The Marsiglio–Schossmann–Carbotte continuation: one mode and one level

Set ħ = k_B = 1. Take an isotropic superconductor at temperature T > 0, with a constant density of states in an infinite, particle–hole symmetric band, and omit vertex corrections. Let ω_m = 2πT(m + 1/2), let the gap Δ_m = Δ(iω_m) be real and even in frequency, and put R_m = √(ω_m² + Δ_m²). The Eliashberg equations for φ(z) = Z(z)Δ(z) and ω̃(z) = zZ(z) are

φ(iω_k) = πT Σ_m [λ(iω_k − iω_m) − μ*θ(ω_c − |ω_m|)] Δ_m/R_m,
ω̃(iω_k) = iω_k + iπT Σ_m λ(iω_k − iω_m) ω_m/R_m.   (1)

The sums run over all integers, θ is the step function, μ* is the Coulomb pseudopotential with cutoff ω_c, and the phonon spectrum α²F defines

λ(z) = ∫₀^∞ dΩ α²F(Ω) [1/(Ω − z) + 1/(Ω + z)].

We seek the retarded functions at z = ω + i0. In the upper half-plane define

g(z) = Δ(z)/√(z² − Δ(z)²),   h(z) = z/√(z² − Δ(z)²),

with the analytic root that equals iR_m at z = iω_m for ω_m > 0. Both phonon terms in (1) then have the form

S(iω_k) = T Σ_m λ(iω_k − iω_m) Q(iω_m),   (2)

where Q = iπg or iπh, extended to the lower half-plane by Q(z*) = Q(z)*. As band-energy integrals of the Nambu Green function, these have the spectral representation

Q(z) = ∫ dE A(E)/(E − z),   (3)

with A = Re g or Re h and symmetric limits of integration.

The smallest model

Equation (2) is linear in α²F and in A, so its building block is one mode and one prescribed level:

α²F(Ω) = a δ(Ω − Ω_E),   Q(z) = 1/(E − z).

Here a = λ₀Ω_E/2 with λ₀ = λ(0), and λ(z) = a[1/(Ω_E − z) + 1/(Ω_E + z)]. Write f(x) = 1/(exp(x/T) + 1), n(x) = 1/(exp(x/T) − 1) and n = n(Ω_E).

First replace iω_k by z directly in (2), and call the result M(z). For a rational function Y(x) that decays faster than 1/|x|, the residue theorem gives T Σ_m Y(iω_m) as the sum of the residues of fY at the poles of Y. With Y(x) = λ(z − x)/(E − x), the poles lie at x = E and x = z ± Ω_E, and

M(z) = a{[f(z − Ω_E) − f(E)]/(E + Ω_E − z) + [f(E) − f(z + Ω_E)]/(E − Ω_E − z)}.   (4)

This function has poles at z = ±Ω_E + iω_m, so it is not analytic in the upper half-plane and cannot be the retarded function.

At z = iω_k, however, f(z − Ω_E) = 1 + n and f(z + Ω_E) = −n. Inserting these constants before freeing z gives

S(z) = a{[1 + n − f(E)]/(E + Ω_E − z) + [n + f(E)]/(E − Ω_E − z)}.   (5)

This agrees with (2) at every iω_k, is analytic in the upper half-plane, and is bounded for Im z ≥ πT. By Carlson's theorem it is the unique such function. Subtracting (4) from (5), and using 1 − f(x) = f(−x), we obtain S = M + K with

K(z) = a{[n + f(Ω_E − z)] Q(z − Ω_E) + [n + f(Ω_E + z)] Q(z + Ω_E)}.   (6)

The correction K vanishes at the Matsubara frequencies and cancels the complex poles of M. It also carries both real poles of S, at E ± Ω_E, because the corresponding numerators in (4) vanish there.

Numbers

For a model strong-coupling metal, assume λ₀ = 2.1, Ω_E = 5 meV and E = 2 meV, and take T = 6 K, or 0.517 meV. Then a = 5.25 meV. In the table M is summed numerically over Matsubara frequencies, K comes from (6), and S comes independently from (5). All three are dimensionless.

ω (meV)     M          K          M + K      S
1.0     0.8299     0.0003     0.8302     0.8302
4.0     1.4778     0.2211     1.6989     1.6989
6.0     0.5437     4.5872     5.1309     5.1309
10.0     0.0274     -1.7500     -1.7226     -1.7226

In the first row K is less than a thousandth of S; in the last, M alone has the wrong sign. At ω = E + Ω_E = 7.0 meV, where S diverges, M has the finite value 0.193.

The frequency ω runs along the real axis in the figure, which shows |M|, |K| and |S| on a logarithmic scale for λ₀ = 2.1 and the same Ω_E = 5 meV, E = 2 meV and T = 6 K. Well below Ω_E, M alone reproduces S, but K grows rapidly and overtakes M near ω = Ω_E. Beyond that K supplies most of S, including the pole at E + Ω_E, where S changes sign while M passes through smoothly.

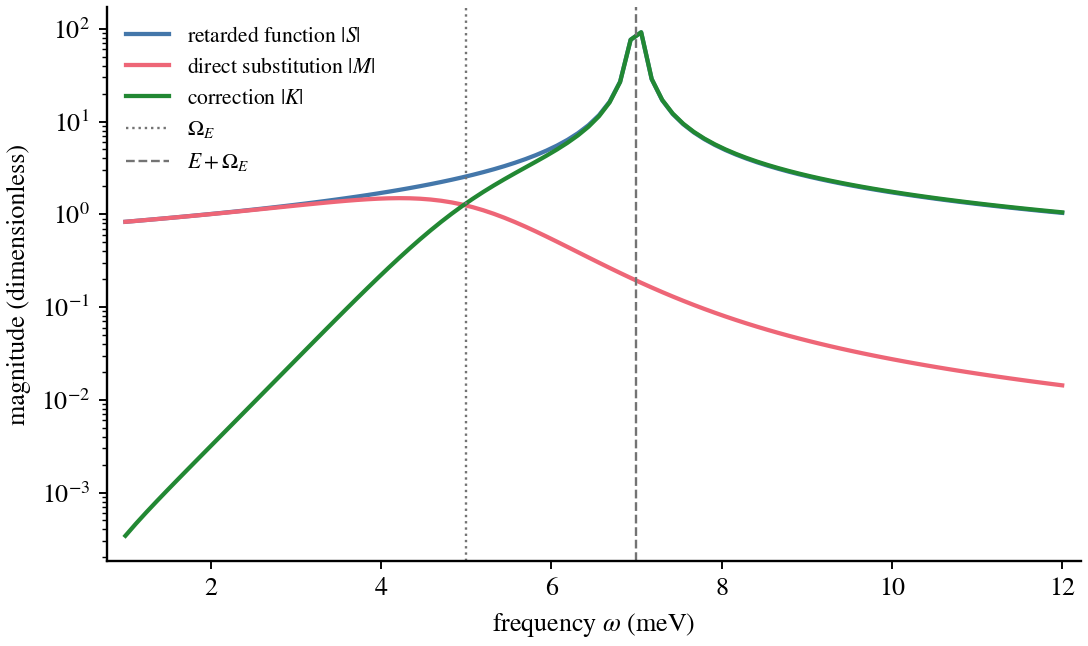

The general statement

Integrating (5) over E with weight A(E) produces principal-value integrals on the real axis. In M + K, by contrast, the level energy enters through Q alone, so the same integration simply rebuilds the function (3). Superposing modes as well, and noting that the Coulomb term is independent of z, gives the Marsiglio–Schossmann–Carbotte equations:

Z(ω)Δ(ω) = πT Σ_m [λ(ω − iω_m) − μ*θ(ω_c − |ω_m|)] Δ_m/R_m + C[g](ω),
ωZ(ω) = ω + iπT Σ_m λ(ω − iω_m) ω_m/R_m + C[h](ω),   (7)

where

C[u](ω) = iπ ∫₀^∞ dΩ α²F(Ω) {[n(Ω) + f(Ω − ω)] u(ω − Ω) + [n(Ω) + f(Ω + ω)] u(ω + Ω)}.

The functions g and h are limits from above, and the chosen root gives g(−ω) = −g(ω)* and h(−ω) = h(ω)*. Since ω_m ≠ 0, no denominator in the sums vanishes for real ω, and no principal value remains. The step from (1) to (7) involves no approximation.

To compare the two routes for a continuum of levels, keep the same mode and temperature, set μ* = 0, and insert an assumed constant trial gap Δ₀ = 2 meV on the right of (7). The weights are Re g = Δ₀ sgn(E)/√(E² − Δ₀²) and Re h = |E|/√(E² − Δ₀²) for |E| > Δ₀, and zero inside the gap. At ω = 10.0 meV this single evaluation gives

φ = (−1.63 + 7.20i) meV,   Z = 1.54 + 1.80i.

Integrating (5) against the two weights gives the same values, with the real parts coming from principal values and the imaginary parts from the poles.

For an Einstein mode, (7) is a recursion that links ω to ω ± Ω_E once the Δ_m are known. Denote its two Matsubara terms by M_φ and M_Z. As T → 0, for ω > 0 with ω ≠ Ω_E and wherever g and h stay finite, the thermal weights reduce to a step:

φ(ω) = M_φ(ω) + iπa θ(ω − Ω_E) g(ω − Ω_E),
ω̃(ω) = ω + M_Z(ω) + iπa θ(ω − Ω_E) h(ω − Ω_E).

For 0 < ω < Ω_E the gap Δ = ωφ/ω̃ then follows directly from the imaginary-axis solution, and each further interval of width Ω_E follows from the one below it.